SPIN WAVES FROM CONSERVATION LAWS: THE HYDRODYNAMIC RELATIONS OF HALPERIN AND HOHENBERG

A slow twist of magnetic order costs little energy, and total spin is conserved. With the premises below, these two facts give the long-wavelength spin waves of a ferromagnet and of a collinear antiferromagnet, each in terms of a stiffness and one other static property. At each "Predict" below, cover the lines that follow and commit to an answer first.

1. PREMISES AND CONVENTIONS

(a) The energy E is unchanged when all spins are rotated together. Anisotropy, dipolar forces and damping are left out, and no field is applied during the motion.

(b) All fields vary slowly over a lattice spacing. The vector m(x,t) is the spin angular momentum per volume. For collinear order the unit vector n(x,t) gives the local direction of the order, and twisting it costs the energy density

(ρ_s/2)|∇n|² = (ρ_s/2) Σ_i |∂_i n|²,

with a constant stiffness ρ_s > 0.

(c) The gyromagnetic ratio γ = gμ_B/ħ is positive, and the magnetization is M = −γm.

(d) Waves have the form exp[i(k·x − ωt)], with k = |k|. Repeated indices a, b, c are summed, and a dot over a symbol means ∂/∂t.

(e) Spin generates rotations. In Poisson brackets this reads

{m_a(x), m_b(y)} = ε_abc m_c δ(x−y),
{m_a(x), n_b(y)} = ε_abc n_c δ(x−y).

In an antiferromagnet n is independent of m, and {n_a, n_b} = 0. In a ferromagnet m = s n with constant s > 0, so the first bracket suffices.

2. EQUATIONS OF MOTION

Every quantity moves according to ∂f/∂t = {f, E}. Define Ω = δE/δm and f = δE/δn, where the vector f is from now on this derivative.

Predict: if m generates rotations, what does Ω do to n?

Reversing the second bracket gives {n_a(x), m_b(y)} = ε_abc n_c δ(x−y). Hence ṅ_a = ε_abc Ω_b n_c, or

ṅ = Ω × n. (1)

So Ω is the angular velocity of the order. The same steps for m give

ṁ = Ω × m + f × n. (2)

Equations (1) and (2) hold when m and n are independent. For a ferromagnet, E is written as a functional of m alone, and the first bracket gives

ṁ = Ω × m. (3)

3. THE FERROMAGNET

Put n = m/s into the gradient energy. Its density becomes (ρ_s/2s²)|∇m|², and integration by parts gives Ω = −(ρ_s/s²)∇²m = −(ρ_s/s)∇²n. Equation (3) then reads

s ṅ = −(ρ_s/s)∇²n × (s n) = ρ_s n × ∇²n. (4)

Since ∂_i n × ∂_i n = 0, the right side equals ρ_s Σ_i ∂_i(n × ∂_i n). It is a divergence, so (4) is the conservation law for spin, with spin current −ρ_s n × ∂_i n along direction i.

Predict: one time derivative stands on the left and two space derivatives on the right. How does ω depend on k?

Let n = (u, v, 1) with small u and v. To first order, (4) becomes

s u̇ = −ρ_s ∇²v, s v̇ = ρ_s ∇²u.

For a plane wave,

−iωs u = ρ_s k² v, −iωs v = −ρ_s k² u.

A nonzero solution requires s²ω² = ρ_s²k⁴. The positive root is

ω = (ρ_s/s) k². (5)

How many modes is this? The determinant gives the roots ±ω. Because the fields are real, a solution with −ω at k is the complex conjugate of one with +ω at −k. The number of modes per wavevector is therefore half the number of first-order fields. Two fields, u and v, give one mode.

To check the sign and factor without linearising, try a cone of angle α:

n = (sin α cos φ, sin α sin φ, cos α), φ = kx − ωt.

Equation (4) is satisfied if ω = (ρ_s/s) k² cos α, which tends to (5) as α → 0.

4. THE COLLINEAR ANTIFERROMAGNET

Now the equilibrium spin density is zero. A small m perpendicular to n appears when the sublattices cant. Take m·n = 0 initially and the energy density

m²/(2I) + (ρ_s/2)|∇n|², (6)

where the constant I > 0 plays the part of a moment of inertia per volume.

The condition m·n = 0 persists. By (1) and (2),

∂(m·n)/∂t = (Ω × m)·n + (f × n)·n + m·(Ω × n) = 0,

because the middle term vanishes and the outer two cancel.

From (6), Ω = m/I, so Ω × m = 0. Also f = −ρ_s∇²n; any part of f along n would drop out of f × n. Equations (1) and (2) become

ṅ = (m × n)/I, ṁ = ρ_s n × ∇²n. (7)

The spin current has the same form as in the ferromagnet. What differs is that m is now an independent field.

Predict: after m is eliminated, how many time derivatives act on n?

Take the cross product of n with the first equation. Since n × (m × n) = m when m·n = 0 and |n| = 1,

m = I n × ṅ. (8)

Differentiate, using ṅ × ṅ = 0, and insert the second equation of (7):

I n × n̈ = ρ_s n × ∇²n. (9)

With n = (u, v, 1) and small u and v, each transverse component obeys its own wave equation,

I ü = ρ_s ∇²u, I v̈ = ρ_s ∇²v.

Therefore

ω = c k, c = √(ρ_s/I). (10)

The four first-order fields u, v, m_x and m_y give two modes, and both have this velocity. The cone wave of section 3, with m taken from (8), also satisfies both equations of (7) when ω = ck, whatever its angle α.

5. REPLACING THE INERTIA BY A SUSCEPTIBILITY

Predict: which static measurement reveals I?

Apply a uniform static field B perpendicular to n. The energy −M·B equals +γ m·B, so the uniform energy density is m²/(2I) + γ m·B. It is smallest at m = −IγB, where

M = −γm = γ²I B.

Define the transverse susceptibility by M = χ_⊥B, with B the field acting on the spins. This is a derivative with respect to B, so in SI units μ₀χ_⊥ is a pure number. Then

I = χ_⊥/γ², c = γ √(ρ_s/χ_⊥). (11)

At fixed stiffness, a larger susceptibility means a larger inertia and a slower wave.

6. NON-COLLINEAR ORDER WITH ZERO NET SPIN

Predict: turning a collinear structure about n changes nothing. What happens to this third rotation when the spins point along different lines?

It becomes a genuine displacement. Describe the structure by a small rotation vector θ(x,t), which changes each sublattice direction n_i by θ × n_i. Since m generates rotations, to lowest order

{θ_a(x), m_b(y)} = δ_ab δ(x−y), {θ_a, θ_b} = 0.

Take the energy density, to second order in small quantities, as

½ m·Λ⁻¹m + ½ Σ_i ∂_iθ·K ∂_iθ,

where Λ and K are constant, symmetric, positive definite 3 × 3 matrices. Λ contains the inertias and K the stiffnesses. The bracket of m with itself contributes Ω × m, which is of second order because m vanishes in equilibrium. The linear equations are therefore

θ̇ = Λ⁻¹m, ṁ = K∇²θ. (12)

Eliminating m gives Λθ̈ = K∇²θ, and for a plane wave

ω²Λθ = k²Kθ. (13)

Set θ = Λ^(−1/2)φ and multiply by Λ^(−1/2) from the left:

ω²φ = k² Λ^(−1/2) K Λ^(−1/2) φ.

The matrix on the right is symmetric. For φ ≠ 0, its expectation value φ·Λ^(−1/2)KΛ^(−1/2)φ equals θ·Kθ > 0. Its three eigenvalues c₁², c₂² and c₃² are thus positive, and

ω_j = c_j k, j = 1, 2, 3. (14)

There are three linear modes, in line with the six first-order fields.

Where can a positive definite K come from? Suppose each sublattice direction contributes (r/2)|∇n_i|² with r > 0. Then

θ·Kθ = r Σ_i |θ × n_i|².

This vanishes for a nonzero θ if and only if every n_i lies along θ, which non-collinear order forbids.

As an example, take three unit vectors in a plane at mutual angles 2π/3. Their sum is zero. With axis 3 normal to the plane, the sum over sublattices gives K = diag(3r/2, 3r/2, 3r). If Λ = diag(I₁, I₁, I₃), the velocities are √(3r/2I₁), twice, and √(3r/I₃).

7. A LATTICE MODEL THAT SUPPLIES THE STIFFNESS

Equation (11) needs both ρ_s and χ_⊥. A microscopic model links them, so that χ_⊥ can fix the velocity.

Place classical spins S_i of length S on a simple cubic lattice of spacing a, with energy J Σ S_i·S_j over nearest-neighbour pairs and J > 0. Each spin carries angular momentum ħS_i. In the ground state neighbours are antiparallel.

Stiffness. Let the staggered direction n turn by a small angle qa from site to site along a cube edge. The pair energy along that edge is −JS² cos(qa), which exceeds −JS² by JS²q²a²/2 to second order. There is one such pair per volume a³, and |∇n|² = q². Hence

ρ_s = JS²/a. (15)

Inertia. Cant both sublattices by an angle δ towards a common perpendicular direction. Then m = ħS sin δ/a³. There are three pairs per site, so the energy rises per site by

3JS²(1 − cos 2δ) = 6JS² sin²δ.

Dividing by a³ and equating to m²/(2I) gives

I = ħ²/(12Ja³), χ_⊥ = γ²ħ²/(12Ja³). (16)

Predict: insert (15) and (16) into (10). Does c grow with J or with √J?

Both the stiffness and the inverse inertia are proportional to J, so

c = 2√3 JSa/ħ. (17)

An independent check comes from the spins themselves. Spin i has angular velocity (J/ħ) Σ_j S_j, summed over its neighbours, and so

ħ dS_i/dt = J Σ_j S_j × S_i.

Write S(ẑ + a_A) on one sublattice and S(−ẑ + a_B) on the other, with small transverse vectors a_A and a_B. Combine their components as ψ = a_x + i a_y, so that ẑ× becomes multiplication by i. Let Γ = (cos k_xa + cos k_ya + cos k_za)/3. To first order,

ħω ψ_A = 6JS(ψ_A + Γψ_B),
ħω ψ_B = −6JS(ψ_B + Γψ_A).

The determinant vanishes when

ħω = 6JS √(1 − Γ²). (18)

For small k, Γ = 1 − k²a²/6 to second order, so 1 − Γ² = k²a²/3 and ħω = 2√3 JSak. This agrees with (17).

Now remove J. Equation (16) gives J = γ²ħ²/(12a³χ_⊥), and (17) becomes

c = ħγ²S/(2√3 a²χ_⊥). (19)

Predict: if χ_⊥ doubles while S, a and γ stay fixed, what happens to c?

It halves. At fixed ρ_s it would fall by a factor √2, but in this model a larger χ_⊥ also means a smaller J and therefore a smaller ρ_s.

8. NUMERICAL ILLUSTRATION: AN RbMnF₃ VELOCITY PROBLEM

The task is to obtain a spin-wave velocity for RbMnF₃ from χ_⊥. The cubic model of section 7 stands in for the crystal, and all its parameters are assumed: S = 2.5, g = 2, a = 0.42 nm and μ₀χ_⊥ = 0.005. The results belong to this model.

Step 1. Equation (16) gives the exchange energy J = 0.607 meV.

Step 2. Equation (15) gives the stiffness ρ_s = 9.03 meV/nm.

Step 3. Equation (11) gives the velocity

c = γ√(ρ_s/χ_⊥) = 3350 m/s.

Equation (19) gives the same value directly from χ_⊥.

Step 4. For a wavelength of 100 nm along a cube edge, k = 2π/wavelength, and the quantum of energy is ħck = 0.139 meV. The linear law exceeds the lattice result (18) by a fraction 5.8 × 10⁻⁵, so at this wavelength the hydrodynamic relation reproduces the model's spin wave to that accuracy.

The lattice curve leaves the straight line as k grows and flattens towards k = π/a, where it reaches 8.58 meV while the linear law gives 16.5 meV. Plotted is the quantum of energy ħω against k along a cube edge, from (18) and from ω = ck, with S = 2.5, a = 0.42 nm and J = 0.607 meV held fixed.

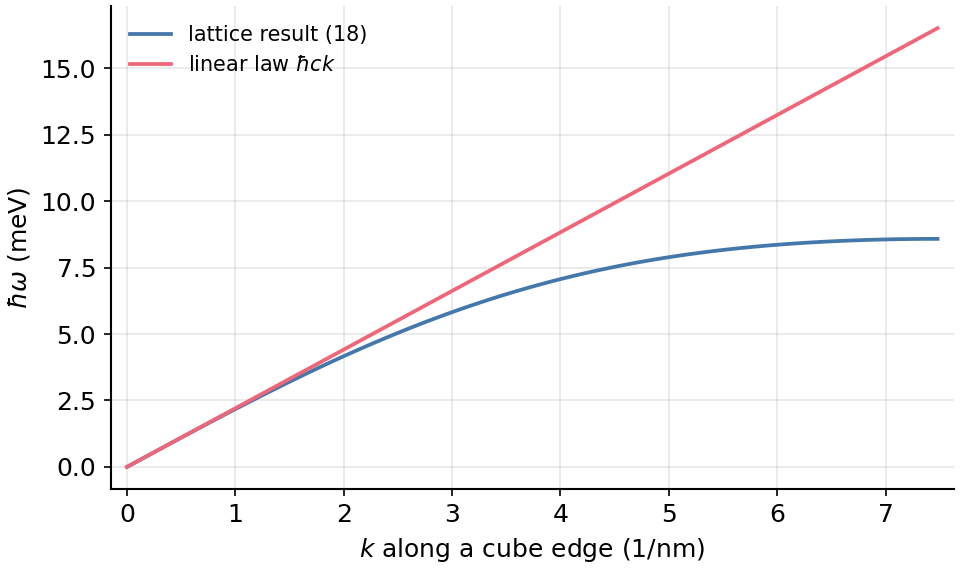

